# Response of the Cauchy coefficients of an oxide film

## Model and question

The film is homogeneous, isotropic, nonmagnetic and transparent. Its refractive index $n$ at vacuum wavelength $\lambda$ follows the one-term Sellmeier law

$$n^2=1+\frac{S\lambda^2}{\lambda^2-\lambda_0^2}=1+\frac{S}{1-x},\qquad x=\frac{\lambda_0^2}{\lambda^2},\tag{1}$$

with strength $S>0$, resonance wavelength $\lambda_0$ and $\lambda>\lambda_0$. The susceptibility is $\chi=n^2-1$.

As a model of thermal SiO₂ in the visible, take the assumed values $S$ = 1.1 and $\lambda_0$ = 90 nm. All numbers below belong to this model. The probe wavelength is $\lambda_a$ = 630 nm, and the film is $d$ = 100 nm thick.

**Question.** With a fractional step $\eta$ = 0.01, in which direction and by how much do the Cauchy coefficients and the index move under each of these changes?

1. $S$ rises by $\eta$ at fixed $\lambda_0$.
2. $\lambda_0$ rises by $\eta$ at fixed $S$.
3. $\lambda_0$ rises by $\eta$ at a fixed number density of oscillators.
4. The mass density rises by $\eta$ at fixed mass per area, with the local field included.
5. The probe moves to $\lambda_b$ = 420 nm.
6. An infrared resonance is added.

Each change starts from the original film. The symbol $\delta$ denotes a change to first order, and a prime marks a value after the change.

## The Cauchy coefficients

Put $A^2=1+S$. For $x<1$ the geometric series turns (1) into

$$n=A\sqrt{1+u},\qquad u=\frac{S}{A^2}\,(x+x^2+x^3+\dots).$$

Insert $u$ into $\sqrt{1+u}=1+u/2-u^2/8+u^3/16-\dots$ and collect powers of $x$:

$$n=A+\frac{B}{\lambda^2}+\frac{C}{\lambda^4}+\frac{D}{\lambda^6}+\dots\tag{2}$$

The three Cauchy coefficients are

$$A=\sqrt{1+S},\qquad B=\frac{S\lambda_0^2}{2A},\qquad C=\frac{S\lambda_0^4}{2A}-\frac{S^2\lambda_0^4}{8A^3}=B\lambda_0^2\left(1-\frac{S}{4A^2}\right),\tag{3}$$

and the next coefficient is

$$D=\frac{S\,(8+12S+5S^2)\,\lambda_0^6}{16A^5}.$$

The signs of all further terms follow from writing (1) as $n^2=A^2(1-x/A^2)/(1-x)$ and taking the logarithm:

$$\ln\frac{n}{A}=\sum_{k=1}^{\infty}\frac{1-A^{-2k}}{2k}\,x^k .$$

This series converges for $x<1$, and its coefficients are positive because $A>1$. Its exponential therefore has positive coefficients too. So (2) converges for $\lambda>\lambda_0$, and any truncation of it lies below $n$.

For the model, $A$ = 1.4491, $B$ = 3074 nm² and $C$ = 2.16 × 10⁷ nm⁴. At $\lambda_a$, $x$ = 0.0204 and $n$ = 1.4570.

## Change 1: a stronger resonance

**Reasoning.** The susceptibility grows by the fraction $\eta$ at each wavelength, so $n$ rises. In $A^2=1+S$ the vacuum term does not grow, and the square root halves the fractional change. Hence $A$ gains less than $\eta/2$. Then $B\propto S/A$ gains between $\eta/2$ and $\eta$. The bracket in (3) lies between 3/4 and 1 and falls as $S$ grows, so $C$ should rise by a smaller fraction than $B$.

**Calculation.** Define $s_Q=\partial\ln Q/\partial\ln S$ at fixed $\lambda_0$ for a coefficient $Q$. Write $C=\frac{1}{8}S(4+3S)(1+S)^{-3/2}\lambda_0^4$ and differentiate (3):

$$s_A=\frac{S}{2(1+S)},\qquad s_B=\frac{2+S}{2(1+S)},\qquad s_C=\frac{8+8S+3S^2}{2(1+S)(4+3S)}.\tag{4}$$

All three are positive. The model gives $s_A$ = 0.262, $s_B$ = 0.738 and $s_C$ = 0.666, in line with the predictions.

From (1), $2n\,\delta n=\eta\chi$, so

$$\delta n_1=\eta\,\frac{n^2-1}{2n}.\tag{5}$$

At $\lambda_a$ this is 0.00385. The fractional change $\delta n_1/n=\eta(1-n^{-2})/2$ is below $\eta/2$.

## Change 2: a longer resonance wavelength at fixed strength

**Reasoning.** In (1) the two wavelengths enter through their ratio. Raising $\lambda_0$ thus acts like shortening the probe wavelength, which raises $n$. The long-wavelength limit $A$ cannot move. Since $\lambda_0$ is the single length in the coefficients, dimensions require $B\propto\lambda_0^2$ and $C\propto\lambda_0^4$. The $B$ term gives the estimate $\delta n\approx2\eta B/\lambda_a^2$ = 1.55 × 10⁻⁴. It must be low, because the omitted terms are positive and also grow.

**Calculation.** Equation (3) confirms $\delta A=0$, $\delta B/B=2\eta$ and $\delta C/C=4\eta$. In (1), $\delta x=2\eta x$, so

$$\delta n_2=\eta\,\frac{Sx}{n(1-x)^2}.\tag{6}$$

At $\lambda_a$ this is 1.61 × 10⁻⁴. Compared with change 1, $B$ moves more than twice as far, yet $n$ moves less than a twentieth as far. The index responds weakly because $A$, which carries most of it, stays fixed.

Changes 1 and 2 combine to give the response to any small change that preserves the form (1):

$$\begin{aligned}
\delta\ln A&=s_A\,\delta\ln S,\\
\delta\ln B&=s_B\,\delta\ln S+2\,\delta\ln\lambda_0,\\
\delta\ln C&=s_C\,\delta\ln S+4\,\delta\ln\lambda_0.
\end{aligned}\tag{7}$$

## Change 3: a longer resonance wavelength at fixed oscillator density

Take $N$ undamped oscillators per volume, of charge $q$, mass $m$ and angular frequency $\omega_0=2\pi c/\lambda_0$. They are driven by the macroscopic field at angular frequency $\omega=2\pi c/\lambda$. In SI units,

$$\chi=\frac{Nq^2}{\varepsilon_0m\,(\omega_0^2-\omega^2)},$$

which is (1) with

$$S=\frac{Nq^2}{\varepsilon_0m\omega_0^2}=\frac{Nq^2\lambda_0^2}{4\pi^2c^2\varepsilon_0m}.$$

**Reasoning.** A longer $\lambda_0$ means a softer spring. The same charges move farther in a static field, so $S$ rises by $2\eta$. Change 3 is therefore change 2 plus twice change 1. All three coefficients rise, and $\delta n$ should be about twice $\delta n_1$.

**Calculation.** Put $\delta\ln S=2\eta$ and $\delta\ln\lambda_0=\eta$ in (7). The fractional gains of $A$, $B$ and $C$ are 0.524, 3.48 and 5.33 times $\eta$. Adding (6) to twice (5) gives

$$\delta n_3=\eta\,\frac{S}{n(1-x)^2}=\frac{2\,\delta n_1}{1-x}=\frac{\delta n_2}{x}.\tag{8}$$

At $\lambda_a$ this is 0.00787. The same shift of the resonance moves the index 49 times as far at fixed $N$ as at fixed $S$.

## Change 4: compaction

Let the density rise by a factor $r=1+\eta$, with the polarizability of each structural unit unchanged. Each unit now feels the Lorentz local field $E+P/(3\varepsilon_0)$, where $E$ is the macroscopic field and $P$ the polarization. The Lorentz–Lorenz relation then makes $\chi/(\chi+3)$ proportional to the density at each wavelength. The starting values $S$ and $\lambda_0$ are those of the film, local field included.

**Reasoning.** Without the local field, compaction would multiply $\chi$ by $r$ and repeat change 1. The added field points along the polarization and reinforces it, so $n$ should rise more than in change 1. It also offsets part of the restoring force, so $\lambda_0$ should grow. The thickness falls by $\eta$, whereas $\delta n_1/n<\eta/2$. The optical thickness $nd$ should therefore fall, unless the local field more than doubles the response of the index.

**Calculation.** With $\chi=S/(1-x)$, and $x$ still formed from the original $\lambda_0$,

$$\frac{\chi'}{\chi'+3}=\frac{rS}{S+3(1-x)}.$$

Solving for $\chi'$ gives

$$\chi'=\frac{rS}{g-x},\qquad g=1-\frac{(r-1)S}{3}.$$

For $g>x$ this is again of the form (1), with

$$S'=\frac{rS}{g},\qquad \lambda_0'=\frac{\lambda_0}{\sqrt g}.\tag{9}$$

To first order, $\delta\ln S=(1+S/3)\,\eta$ and $\delta\ln\lambda_0=S\eta/6$. The resonance moves from 90 nm to 90.17 nm, and by (7) all three coefficients rise. Weighting (5) by $1+S/3$ and (6) by $S/6$ gives

$$\delta n_4=\eta\,\frac{(n^2-1)(n^2+2)}{6n}=\frac{n^2+2}{3}\,\delta n_1.\tag{10}$$

At $\lambda_a$ this is 0.00530, which is 1.37 times the response in change 1.

Fixed mass per area means $d'=d/r$, so

$$\delta\ln(nd)=\eta\left[\frac{(n^2-1)(n^2+2)}{6n^2}-1\right].$$

The bracket is negative when $n^4-5n^2-2<0$, that is, for $n^2<(5+\sqrt{33})/2$, or $n$ below 2.32. For the model it equals −0.637: the index rises and the optical thickness falls.

At normal incidence the round-trip phase in the film is $4\pi nd/\lambda$. A thickness deduced from this phase with the old index is $n'd'/n$ = 99.37 nm. The true thickness is $d'$ = 99.01 nm, so the reading is too high by 0.36 nm.

## Changes 1 to 4 compared

The linear rows use (5) to (8) and (10). The recomputed rows insert the changed $S$ and $\lambda_0$ into (3) and (1), with (9) for change 4.

| Change | Gain of $A$ (%) | Gain of $B$ (%) | Gain of $C$ (%) | Rise of $n$ at $\lambda_a$ |
|---|---|---|---|---|
| 1, linear | 0.262 | 0.738 | 0.666 | 0.00385 |
| 1, recomputed | 0.262 | 0.737 | 0.665 | 0.00385 |
| 2, linear | 0 | 2 | 4 | 1.61 × 10⁻⁴ |
| 2, recomputed | 0 | 2.01 | 4.06 | 1.61 × 10⁻⁴ |
| 3, linear | 0.524 | 3.48 | 5.33 | 0.00787 |
| 3, recomputed | 0.525 | 3.52 | 5.45 | 0.00789 |
| 4, linear | 0.358 | 1.38 | 1.64 | 0.00530 |
| 4, recomputed | 0.359 | 1.38 | 1.65 | 0.00531 |

Each nonzero linear entry agrees with its recomputed value to within 3 % of that value.

The rise $\delta n$ of the index, from (5), (6), (8) and (10), is plotted on a logarithmic axis against the wavelength for $S$ = 1.1, $\lambda_0$ = 90 nm and $\eta$ = 0.01. Changes 1, 3 and 4 raise $A$, so their curves are nearly flat and keep the order $\delta n_1<\delta n_4<\delta n_3$ across the visible. Change 2 leaves $A$ fixed, so its curve lies far below the others and falls roughly as $\lambda^{-2}$.

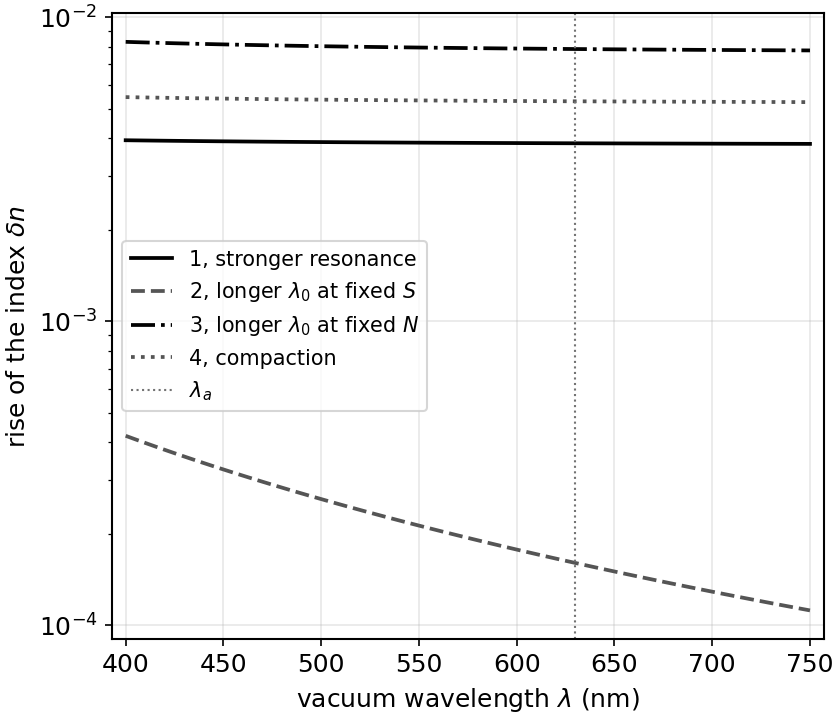

The ratio $\rho=\delta\ln B/\delta\ln A$ does not depend on the size of the step. From (4) and (7),

$$\rho_1=\frac{2+S}{S},\qquad \rho_4=\rho_1+\frac{2(1+S)}{3+S},\qquad \rho_3=\rho_1+\frac{2(1+S)}{S}.$$

Thus $\rho_1<\rho_4<\rho_3$ for any $S>0$; the model gives 2.82, 3.84 and 6.64. Change 2 moves $B$ and leaves $A$ fixed. If one of these four changes has occurred, the shifts of $A$ and $B$ together identify it.

## Change 5: a shorter probe wavelength

**Reasoning.** The coefficients (3) contain no $\lambda$ and stay fixed. Each term of (2) after the first is positive and grows as $\lambda$ falls, so $n$ rises. The $B$ term gives the low estimate $B(\lambda_b^{-2}-\lambda_a^{-2})$ = 0.00968. The remainder of the three-term formula,

$$R=n-A-\frac{B}{\lambda^2}-\frac{C}{\lambda^4},$$

consists of positive terms starting with $D/\lambda^6$. It must therefore grow by more than the factor $(\lambda_a/\lambda_b)^6$ = 11.4.

**Calculation.** Equation (1) gives $n$ = 1.4673 at $\lambda_b$, a rise of 0.01027. The $B$ and $C$ terms together give 0.01024. The remainder grows from 2.54 × 10⁻⁶ to 2.96 × 10⁻⁵, a factor of 11.7. Its leading term $D/\lambda^6$ is 2.49 × 10⁻⁶ at $\lambda_a$ and 2.84 × 10⁻⁵ at $\lambda_b$, below $R$ in both cases.

## Change 6: an added infrared resonance

Add to the right side of (1) the term $S_1\lambda^2/(\lambda^2-\lambda_1^2)$, with the assumed values $S_1$ = 1 and $\lambda_1$ = 10000 nm. For $\lambda<\lambda_1$ it expands in positive powers of $\lambda^2$, which (2) lacks. Define fitted coefficients instead, by passing $A_f+B_f/\lambda^2$ through the indices $n_a$ and $n_b$ at the two probe wavelengths:

$$B_f=\frac{n_b-n_a}{\lambda_b^{-2}-\lambda_a^{-2}},\qquad A_f=n_a-\frac{B_f}{\lambda_a^2}.\tag{11}$$

Before the change, $A_f$ = 1.4488 and $B_f$ = 3260 nm². Here $B_f$ exceeds $B$ because it takes up the positive higher terms of (2).

**Reasoning.** Visible light drives the new oscillator above its resonance, where the displacement opposes the force. The index falls. It falls more at $\lambda_a$, which is nearer to $\lambda_1$. The difference $n_b-n_a$ widens, so $B_f$ rises. The line in $\lambda^{-2}$ is both lower and steeper, so its intercept $A_f$ falls.

**Calculation.** Take $\lambda_0^2\ll\lambda^2\ll\lambda_1^2$ and work to first order in the added term. It becomes $-S_1\lambda^2/\lambda_1^2$, and $n\approx A$, so

$$\delta n\approx-G\lambda^2,\qquad G=\frac{S_1}{2A\lambda_1^2}.$$

Inserting this into (11) gives

$$\delta B_f\approx G\lambda_a^2\lambda_b^2,\qquad \delta A_f\approx-G\,(\lambda_a^2+\lambda_b^2).$$

These estimates are 242 nm² and −0.00198. The full two-resonance law in (11) gives 243 nm² and −0.00198. The fitted $B_f$ gains 7.5 %, more than $B$ gains in any of changes 1 to 4.

Inverting (3) gives $\lambda_0^2=2AB/(A^2-1)$, which rises with $B$ and falls with $A$. Applied to $A_f$ and $B_f$, it yields an apparent resonance wavelength of 92.7 nm before the change and 96.3 nm after it. A one-term analysis thus reads the infrared resonance as a shift of the ultraviolet resonance to longer wavelength, although $\lambda_0$ has not moved.